A model metal with two orbitals per cell in the caesium chloride structure is sheared in the $xy$ plane. Its lower band is sampled at 108 wave vectors, whose reduced components $(\kappa_x,\kappa_y,\kappa_z)$ stay the same at every strain $\gamma$. Each gives one level,

$$E=-\sqrt{\Delta^2+h^2},\qquad \Delta=100\ \text{mHa},$$

where $h$ is the coupling between the orbitals. At zero strain $h\propto\cos\pi\kappa_x\cos\pi\kappa_y\cos\pi\kappa_z$, and the slope of a level there is

$$\frac{dE}{d\gamma}\propto-\sin2\pi\kappa_x\,\sin2\pi\kappa_y\,\cos^2\pi\kappa_z .$$

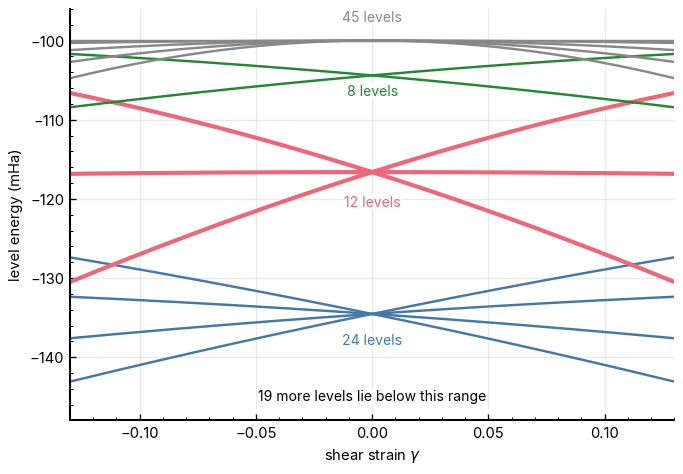

**Task 1.** Match the four colours to these families. Each includes all permutations and sign changes of its components.

- **A:** $(\tfrac13,\tfrac13,\tfrac13)$
- **B:** at least one component equal to $\tfrac12$
- **C:** $(0,\tfrac13,\tfrac13)$
- **D:** $(\tfrac16,\tfrac16,\tfrac13)$

**Task 2.** You want to test a shear-stiffness calculation with sharp occupations: the lowest levels hold two electrons each, the rest none. One electron per cell means 54 filled levels. Choose the filling nearest to 54 that gives an energy without a kink at $\gamma=0$. Then decide whether the strain series may extend to $\pm0.10$ or to $\pm0.12$.

## Line of reasoning

**Grey is B.** A component of $\tfrac12$ makes $h$ vanish at zero strain, so the level sits at $-\Delta$. This is a ceiling: whatever sign $h$ acquires under shear, $h^2$ can only push the level down. Hence the grey curves start level and none rises.

**The other three follow from counting branches at the crossing points.**

- In A all components have the same size, so only the sign of $\kappa_x\kappa_y$ matters. That allows two slopes, equal and opposite: green.
- In C the zero may lie along $x$ or $y$, which removes the first-order slope, or along $z$, which leaves a rising and a falling branch. Three branches: salmon.
- In D the odd component may lie along $z$ or in the shear plane. This gives two steepnesses, each with two signs. Four branches: blue.

The slope rule even labels the blue curves. With $\kappa_z=\tfrac13$ the factor $\cos^2\pi\kappa_z$ is $\tfrac14$; with $\kappa_z=\tfrac16$ it is $\tfrac34$. The sine factors have equal size, so the steep pair has $\kappa_z=\pm\tfrac16$ and three times the slope of the gentle pair.

**Now fill the levels.** Add the printed counts from the bottom upwards. Level 54 falls inside the salmon bundle and leaves just one of its members empty. The empty one is always the highest, so it lies on one steep branch for $\gamma>0$ and on the other for $\gamma<0$.

Between $\gamma=-0.05$ and $0.05$ the falling salmon curve drops by about 9 mHa, a slope of about 90 mHa per unit strain. The slopes of the complete bundle cancel. Leaving out two electrons from its highest level therefore adds to the energy per cell

$$-\frac{2\times90}{108}|\gamma|\approx-1.7\,|\gamma|\ \text{mHa}.$$

A stiffness calculation takes the second difference, $[E(\delta)-2E(0)+E(-\delta)]/\delta^2$. The kink contributes $-2\times1.7/\delta$, or about $-340$ mHa at $\delta=0.01$, and twice that at half the strain. Smaller steps make this error grow.

**Choice of filling:** complete the salmon bundle. This takes one more filled level than 54, or $110/108\approx1.02$ electrons per cell. The branches still fan out, but all of them are occupied, so exchanging their order changes nothing in the sum.

**Choice of strain range:** the filled set must also stay the same throughout the series. The first exchange comes where the rising salmon branch meets the descending green one. Find that crossing on the right, and its mirror image on the left, and compare them with the two proposed limits: $\pm0.10$ stays inside, $\pm0.12$ does not.

This filling suits these 108 points. Another grid has other bundles and needs a new count. If the metal must keep exactly one electron per cell, smear the occupations instead, with a thermal width large compared with the level shifts in the strain series.